# Channel charge and AlGaN thickness

In a model AlGaN/AlN/GaN transistor, all mobile electrons, with charge $en$ per area, lie in the GaN below the barrier layers. The surface barrier is fixed. In AlGaN, the electron energy in eV changes with depth by $(en-P_1)/\kappa$, where $P_1$ is the polarization charge and $\kappa=8.85$ µC/cm² per V/nm.

1. Find $en$ for the green design from its AlGaN slope in (a) and the level of $P_1$ in (b).
2. From (a) alone, predict how slightly thicker AlGaN changes $en$ in each design. Test this in (b).

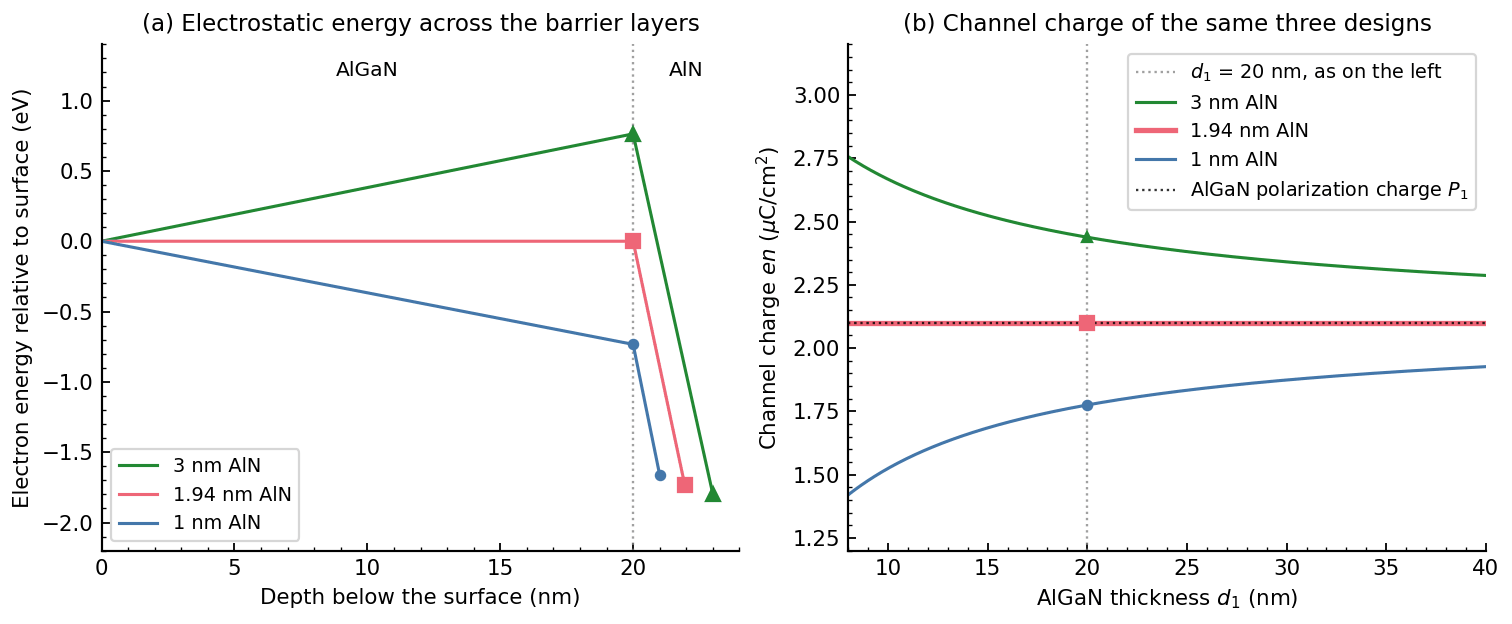

**Solution**

1. The green line rises by about 0.76 eV over 20 nm, so

$$en-P_1\approx 8.85\times\frac{0.76}{20}\approx0.34\ \text{µC/cm}^2.$$

Adding this to the dotted level gives $en\approx2.44$ µC/cm², where the green triangle sits.

2. At unchanged $en$, the total energy drop from surface to channel must stay the same. An extra AlGaN slice disturbs it according to its slope:

- **Green:** the slice adds a rise. Fewer electrons restore the drop, by steepening the fall in AlN and flattening the rise in AlGaN.
- **Blue:** the slice adds a fall, so $en$ must increase.
- **Salmon:** the slice adds nothing, so $en$ stays put.

The three curves in (b) do exactly this: the AlGaN slope's sign sets the thickness response.